\section{Largest packet fully dumped onto a floating diffusion}

\subsection{Premises and conventions}

An $n$-channel charge-coupled device ends in three regions: the channel under the last clocked gate, the channel under the output gate, and the floating diffusion.

\begin{itemize}
\item $q>0$ is the elementary charge; an electron carries $-q$. All potentials share one scale, on which an electron at potential $\varphi$ has energy $-q\varphi$. The node potential $V$ refers to the electron fill level of the diffusion, so $V=\varphi_{OG}$ means that this level meets the bottom of the empty output-gate channel.
\item After reset the node is isolated at $V_{RD}$. Its capacitance $C_{fd}$ to all fixed electrodes is constant.
\item The output gate is held at a fixed voltage. Its empty channel has potential $\varphi_{OG}<V_{RD}$.
\item The last gate is clocked between empty-channel potentials $\varphi_H>\varphi_{OG}$ (holding) and $\varphi_L<\varphi_{OG}$ (dumping).
\item The channels under the output gate and the last gate have constant capacitances $C_G$ and $C_L$. Charge in one region does not shift the potential of another, and clock edges do not couple to the node.
\item Before the dump the last gate holds all $N$ electrons behind the output-gate barrier:
\begin{equation}
\varphi_H-\frac{qN}{C_L}\ge\varphi_{OG}. \label{eq:hold}
\end{equation}
\item Each clock phase lasts until the charge has settled. Thermal spread of the electron energies is left out, and charge is treated as continuous. No charge is lost or generated.
\end{itemize}

\textbf{Definition.} A dump is complete and free of spill-back if all $N$ electrons are on the node at the end of the dumping phase and all remain there when the last gate returns to $\varphi_H$.

\textbf{Claim.} This holds if and only if
\begin{equation}
N\le N_{\max}=\frac{C_{fd}\,(V_{RD}-\varphi_{OG})}{q}. \label{eq:claim}
\end{equation}

\subsection{Step 1: node potential}

With $n$ electrons added, the node charge has changed by $-qn$. Since $C_{fd}$ is constant and the other electrodes are fixed, the potential changes by $-qn/C_{fd}$:
\begin{equation}
V(n)=V_{RD}-\frac{qn}{C_{fd}}. \label{eq:node}
\end{equation}
The node fills downwards in potential, that is, upwards in electron energy. Setting $V(n)=\varphi_{OG}$ gives $n=N_{\max}$. Hence
\begin{equation}
V(n)\ge\varphi_{OG}\quad\Longleftrightarrow\quad n\le N_{\max}. \label{eq:equiv}
\end{equation}
It remains to show that this level condition decides the dump.

\subsection{Step 2: energy of a divided packet}

Adding $dx$ electrons to a node that already holds $x$ costs $-qV(x)\,dx$. Integration gives
\begin{equation}
U_{fd}(n)=-q\int_0^n\left(V_{RD}-\frac{qx}{C_{fd}}\right)dx
=-qV_{RD}\,n+\frac{q^2n^2}{2C_{fd}}. \label{eq:ufd}
\end{equation}
The same integral applies to the other two regions, with their own empty potentials and capacitances. In the dumping phase let $m$ electrons be under the output gate and $k$ under the last gate. Conservation of charge leaves $n=N-m-k$ on the node. The total energy is
\begin{equation}
U(m,k)=U_{fd}(N-m-k)-q\varphi_{OG}m+\frac{q^2m^2}{2C_G}
-q\varphi_Lk+\frac{q^2k^2}{2C_L}. \label{eq:total}
\end{equation}

Compare this with the fully dumped state $m=k=0$. Write $s=m+k$ and expand the node term:
\begin{equation}
U_{fd}(N-s)-U_{fd}(N)=q\left(V_{RD}-\frac{qN}{C_{fd}}\right)s+\frac{q^2s^2}{2C_{fd}}. \label{eq:expand}
\end{equation}
The bracket is $V(N)$. Collecting terms in $m$ and $k$ gives
\begin{eqnarray}
U(m,k)-U(0,0)&=&q\,[V(N)-\varphi_{OG}]\,m+q\,[V(N)-\varphi_L]\,k \nonumber\\
&&+\frac{q^2(m+k)^2}{2C_{fd}}+\frac{q^2m^2}{2C_G}+\frac{q^2k^2}{2C_L}. \label{eq:diff}
\end{eqnarray}

\subsection{Step 3: dumping phase}

The empty potentials rise along the path, $\varphi_L<\varphi_{OG}<V_{RD}$, so the output gate is no barrier between the last gate and the node. The packet settles in the state of lowest energy.

\textbf{Sufficient.} Let $N\le N_{\max}$. By (\ref{eq:equiv}), $V(N)\ge\varphi_{OG}>\varphi_L$. In (\ref{eq:diff}) the first bracket is non-negative and the second is positive. The quadratic terms are positive unless $m=k=0$. The fully dumped state is therefore the unique minimum, and all $N$ electrons reach the node.

\textbf{Necessary.} Let $N>N_{\max}$. Then $V(N)<\varphi_{OG}$ and the first bracket is negative. Take $k=0$ and a small $m>0$: the linear term outweighs the quadratic ones, so the energy falls below $U(0,0)$. The fully dumped state is not the minimum, and some electrons stay off the node.

\subsection{Step 4: return of the last gate}

The last gate goes back to $\varphi_H>\varphi_{OG}$. Now the output gate separates two wells. An electron at the fill level of the node needs the energy
\begin{equation}
E_b=q\,[V(n)-\varphi_{OG}] \label{eq:barrier}
\end{equation}
to cross it.

For $N<N_{\max}$, $E_b>0$ and no electron leaves. For $N=N_{\max}$, $E_b=0$; but the loss of any charge $q\,\delta n$ would raise $V$ by $q\,\delta n/C_{fd}$ and restore a positive barrier, so no finite charge leaves. With Step 3 this proves the claim (\ref{eq:claim}). In whole electrons, the largest packet is the integer part of $N_{\max}$.

\subsection{Step 5: what an oversized packet leaves behind}

Let $N>N_{\max}$. First, the node holds more than $N_{\max}$ at the end of the dumping phase. Suppose it did not. Then $V\ge\varphi_{OG}$, and some electrons remain off the node.
\begin{itemize}
\item If $m>0$, the output-gate channel is at $\varphi_{OG}-qm/C_G<V$. Moving charge from there to the node lowers the energy.
\item If $m=0$, then $k>0$, and the last-gate channel is below $\varphi_L<\varphi_{OG}$. Moving charge to the output gate lowers the energy.
\end{itemize}
Both cases contradict the minimum. Hence $n>N_{\max}$ and $V<\varphi_{OG}$.

When the last gate returns to $\varphi_H$, the charge under the output gate drains into it. Node charge above the barrier follows until $V=\varphi_{OG}$, which by (\ref{eq:node}) leaves $N_{\max}$ on the node. The last gate can take the rest, because (\ref{eq:hold}) gives
\begin{equation}
\varphi_H-\frac{q(N-N_{\max})}{C_L}>\varphi_H-\frac{qN}{C_L}\ge\varphi_{OG}. \label{eq:room}
\end{equation}
The charge that stays on the node and the charge that ends up under the last gate are therefore
\begin{equation}
n_{\rm end}=\min(N,N_{\max}),\qquad
N_{\rm last}=\max(0,\,N-N_{\max}). \label{eq:clamp}
\end{equation}

\subsection{Step 6: switchable node}

Let the bare node have capacitance $C_0$, and let a switch connect an added capacitor $C_a$ to it. The far plate of $C_a$ is at a fixed potential. The switch is closed before reset and stays closed through the dump, so both capacitors start at $V_{RD}$. After settling they share one potential drop $\Delta V$, and their charges add:
\begin{equation}
qn=C_0\,\Delta V+C_a\,\Delta V
\quad\Longrightarrow\quad C_{fd}=C_0+C_a. \label{eq:parallel}
\end{equation}
With the switch open throughout, $C_{fd}=C_0$. At equal $V_{RD}$ and $\varphi_{OG}$, closing it raises the capacity by the factor $(C_0+C_a)/C_0$ and lowers the potential step per electron, $q/C_{fd}$, by the same factor. The product of the two is unchanged:
\begin{equation}
\frac{q}{C_{fd}}\,N_{\max}=V_{RD}-\varphi_{OG}. \label{eq:swing}
\end{equation}

\subsection{Numerical illustration}

A model node has an added capacitor $C_a$ of 100 fF and a difference $V_{RD}-\varphi_{OG}$ of 5 V. The bare capacitance $C_0$ is assumed to be 10 fF. The packet to be dumped holds 2.0 million electrons.

\textbf{Switch closed.} By (\ref{eq:parallel}), $C_{fd}$ is 110 fF. By (\ref{eq:claim}), $N_{\max}$ is 3.43 million electrons. The packet fits. It lowers the node by 2.91 V, which leaves the node 2.09 V above $\varphi_{OG}$: the dump is complete and nothing spills back.

\textbf{Switch open.} $N_{\max}$ is 0.312 million electrons. The same packet exceeds it, and by (\ref{eq:clamp}) 1.69 million electrons end up under the last gate.

The charge kept on the node grows one for one with the packet up to $N_{\max}$ and stays constant beyond it; the marked packet lies on the rising part with the switch closed, but on the flat part with the switch open. Plotted is $n_{\rm end}$ from (\ref{eq:clamp}) against the packet size $N$, with $C_0$ = 10 fF, $C_a$ = 100 fF and $V_{RD}-\varphi_{OG}$ = 5 V held fixed.

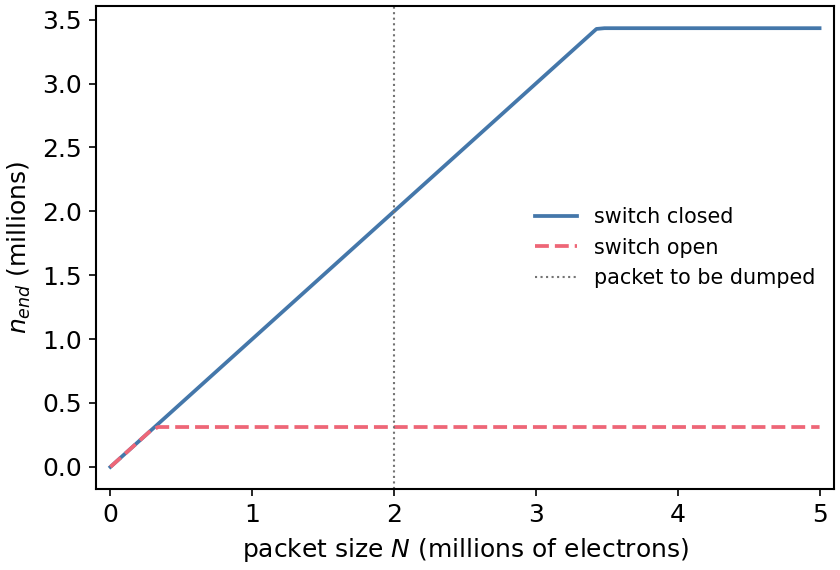

For this model node, the added capacitor turns an incomplete dump into a complete one.